Detuning a double dot through its singlet-triplet crossing

The question

An InAs nanowire double dot holds two electrons. Its left dot is coupled to the left lead, its right dot to the right lead. Detuning changes the energy of the singlet relative to the triplet. How does the Kondo temperature respond when the detuning is shifted, doubled or reversed, and when the lead couplings grow?

The model and its conventions

The triplet has charge configuration (1,1), the singlet (0,2). Assume that direct exchange keeps the (1,1) singlet above the starting bandwidth D₀, that interdot tunnelling is zero, and that spin is conserved. There is no magnetic field, and the leads are at zero temperature. These are premises of a model double dot.

Define Δ = E_S − E_T, so Δ > 0 is the triplet side. The (0,2) energy contains 2ε_R and the (1,1) energy contains ε_L + ε_R. Their difference therefore changes as ε_R − ε_L. Let δ be this level difference measured from the crossing, with interaction energies and lead-induced shifts held fixed. Then Δ = δ.

T_K is written as an energy; division by k_B gives kelvins. It is defined as the bandwidth at which a one-loop coupling diverges. T₀ means T_K at Δ = 0.

Pause: which lead electron must move when the dot goes from (0,2) to (1,1)?

One dot electron moves from right to left. The charge of each dot plus its own lead is conserved, so a lead electron moves from left to right. This ties every singlet-triplet transition to a change of channel.

Setting up the scaling

Write the interaction as Σ ψ_α† X_αβ ψ_β, where α stands for lead and spin and X_αβ acts on the four dot states. Both leads have flat bands from −D to D with the same density of states, which is absorbed into X to make the couplings dimensionless.

Let |s⟩ be the singlet and |x⟩, |y⟩, |z⟩ the Cartesian triplet states. Define

P = |s⟩⟨s|, A_i = |i⟩⟨s|, S_k = −i Σ_ij ε_kij |i⟩⟨j|.

With σ the Pauli matrices of the lead electron, spin rotation and charge conservation give

X_LL = (J_L/2) S·σ + w_L P
X_RR = (J_R/2) S·σ + w_R P
X_RL = (K/√2) A·σ, X_LR = (K/√2) A†·σ.

Terms proportional to the identity on the dot are dropped, because they commute with everything there.

Now remove the states at the band edges. A virtual electron and a virtual hole contribute with opposite order of the dot operators and opposite sign. With L = ln(D₀/D) and Δ set to zero in the energy denominators, second order gives

dX_αβ/dL = −Σ_γ [X_αγ, X_γβ].

Pause: do singlet-triplet transitions strengthen or weaken the exchange couplings J?

The two loops that change channel twice contain

Σ_ij [A_i†, A_j] σ_iσ_j = 4P − 1 − S·σ
Σ_ij [A_i, A_j†] σ_iσ_j = 1 − 4P − S·σ.

Multiplied by −K²/2, both add a positive amount to J. The P terms have opposite signs in the two leads, so they drive the difference V = w_R − w_L. Collecting all blocks gives

dJ_L/dL = J_L² + K²
dJ_R/dL = J_R² + K²
dK/dL = K(J_L + J_R + V)
dV/dL = 4K².

The transitions strengthen J.

Finding the common direction of growth

Pause: if all couplings diverge together at D = T₀, how should they depend on D?

The right-hand sides are quadratic, so try

J_L = J_R = a/τ, K = b/τ, V = v/τ, with τ = ln(D/T₀).

Since dτ/dL = −1, substitution gives

a = a² + b², 1 = 2a + v, v = 4b².

Eliminating b and v leaves 4a² − 6a + 1 = 0. A real nonzero b requires 0 < a < 1, which selects

a = (3 − √5)/4, b² = (√5 − 1)/8, v = (√5 − 1)/2.

Do nearby trajectories approach this ray? Write the couplings as (g* + η)/τ, where g* is the ray and η a small deviation. Linearising gives η ∝ τ^(1−λ), where λ is an eigenvalue of the Jacobian of the flow at g*. The four values are −0.885, 0.267, 0.382 and 2. The last one describes a shift of T₀. The other three lie below 1, so their deviations vanish as τ → 0. The ray is locally attractive.

What happens when the bandwidth reaches the splitting?

Use the four-state flow for D > |Δ| and keep the lower multiplet for D < |Δ|.

On the triplet side, P and A drop out below Δ. Each channel then follows dJ/dL = J², starting from J(Δ) = a/ln(Δ/T₀). It diverges at

T_K(Δ) = Δ exp[−1/J(Δ)] = Δ (T₀/Δ)^(1/a).

Since 1/a = 3 + √5, this is

T_K(Δ) = T₀ (T₀/Δ)^γ, γ = 2 + √5 = 4.24.

For couplings that start on the ray, the formula holds within this scheme for T₀ < Δ ≤ D₀. For starts near the ray, γ is the asymptotic exponent, approached as the flow nears the ray.

If |Δ| < T₀, the couplings diverge before the splitting is reached, and the one-loop scale is T₀ on both sides. On the singlet side with |Δ| > T₀, the flow stops at finite couplings. Below |Δ| just potential scattering from the singlet remains, and its commutators vanish. No Kondo scale follows, so the enhancement is cut off at |Δ| ~ T₀.

The reference point

Assume D₀ = 1 meV and an initial exchange coupling J₀ = 0.08 in both channels. Assume also that the flow starts on the ray, so K₀ = (b/a)J₀ = 0.165 and V₀ = (v/a)J₀ = 0.259. These couplings stay fixed when δ is changed. Setting τ = a/J₀ at D = D₀ gives

T₀ = D₀ exp(−a/J₀) = 0.0919 meV,

or 1.07 K. This is the model's Kondo temperature at the crossing.

Change 1: move δ from zero to 0.05 meV

Predict first: does T_K fall at once?

The new splitting is smaller than T₀. The four-state couplings diverge before the bandwidth reaches it, so the predicted change is zero within this scheme.

Calculation: δ/T₀ = 0.544, which is below 1. The one-loop scale stays at 0.0919 meV.

Change 2: move δ from zero to 0.2 meV

Predict the sign, then a bound on the size.

The singlet now leaves the flow before strong coupling is reached, so T_K falls. The splitting exceeds 2T₀, and γ exceeds 4 because √5 > 2. The reduction must therefore be stronger than a factor of 2⁴.

Calculation: at D = δ the exchange coupling has reached J = 0.246. The triplet flow then gives

T_K = 0.00341 meV,

or 0.0395 K. The ratio to T₀ is 0.0371.

Change 3: double δ from 0.2 to 0.4 meV

Predict: does the factor depend on T₀?

Both points lie on the power law, so T₀ cancels from the ratio. Doubling Δ multiplies T_K by 2^(−γ), again a reduction by more than 2⁴.

Calculation: the factor is 0.0531, and T_K becomes 1.81 × 10⁻⁴ meV, or 0.00210 K.

Change 4: raise the singlet to δ = D₀

Predict: what does the triplet lose when the singlet takes no part in the flow?

It loses the K² term, which helped J to grow. The triplet alone gives D₀ exp(−1/J₀), while the crossing gives D₀ exp(−a/J₀). Since a < 1, the crossing has the higher Kondo temperature.

Calculation: the lone triplet has T_K = 3.73 × 10⁻⁶ meV. At the same J₀, degeneracy with the singlet raises T_K by the factor

exp[(1 − a)/J₀] = 2.47 × 10⁴.

Change 5: reverse δ from +0.2 to −0.2 meV

Predict: is the response symmetric about the crossing?

Above |Δ| the two flows are identical. Below it they differ: the triplet retains a spin that can be screened, whereas the singlet has none. The positive side has a reduced T_K, and the negative side has no Kondo scale in this scheme.

Calculation: at D = |δ| both flows have J = 0.246 and K = 0.505. For positive δ, J continues to grow and diverges at 0.00341 meV. For negative δ, the exchange and transition terms disappear when the triplet is removed, and the flow ends.

Change 6: multiply all initial couplings by 1.1

Keep their ratios fixed. Predict: which T_K rises by the larger factor, the one at the crossing or the one at δ = 0.2 meV?

Let f be the factor by which T₀ rises. Since T_K(Δ) = T₀^(1+γ) Δ^(−γ), the value at fixed positive detuning rises by f^(1+γ). As 1 + γ exceeds 5, the detuned dot responds by more than f⁵.

Calculation: T₀ rises to 0.114 meV, so f = 1.24. This is still below δ, and the power law still applies. At δ = 0.2 meV, T_K rises to 0.0106 meV, a factor of 3.12.

Each curve stays flat until δ reaches its own T₀, then falls as a straight line on logarithmic axes. The curves show T_K against positive δ for the reference couplings, with J₀ = 0.08, and for all initial couplings multiplied by 1.1; D₀ is held at 1 meV. Their separation is wider on the falling part than on the plateau, so the detuned dot gains more from the stronger couplings.

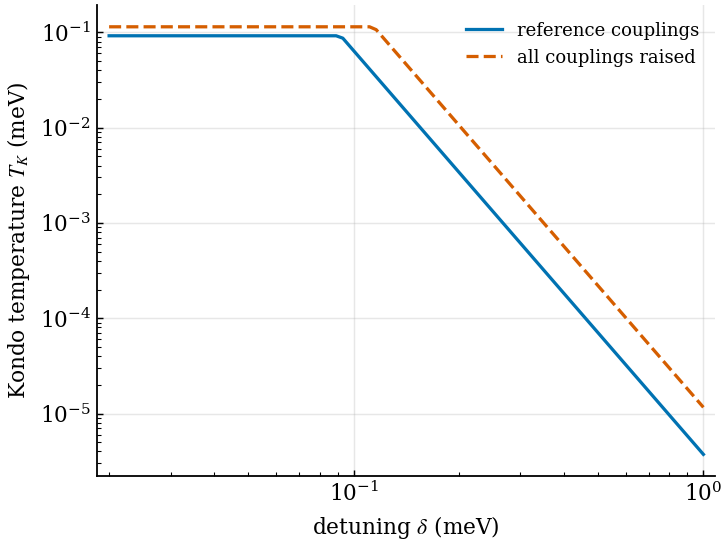

Try one yourself

On the triplet side, suppose T₀ and δ are both doubled while T₀ < δ ≤ D₀ remains true. What happens to T_K?

Their ratio is unchanged, so (T₀/δ)^γ is unchanged. The prefactor T₀ doubles, and T_K doubles with it.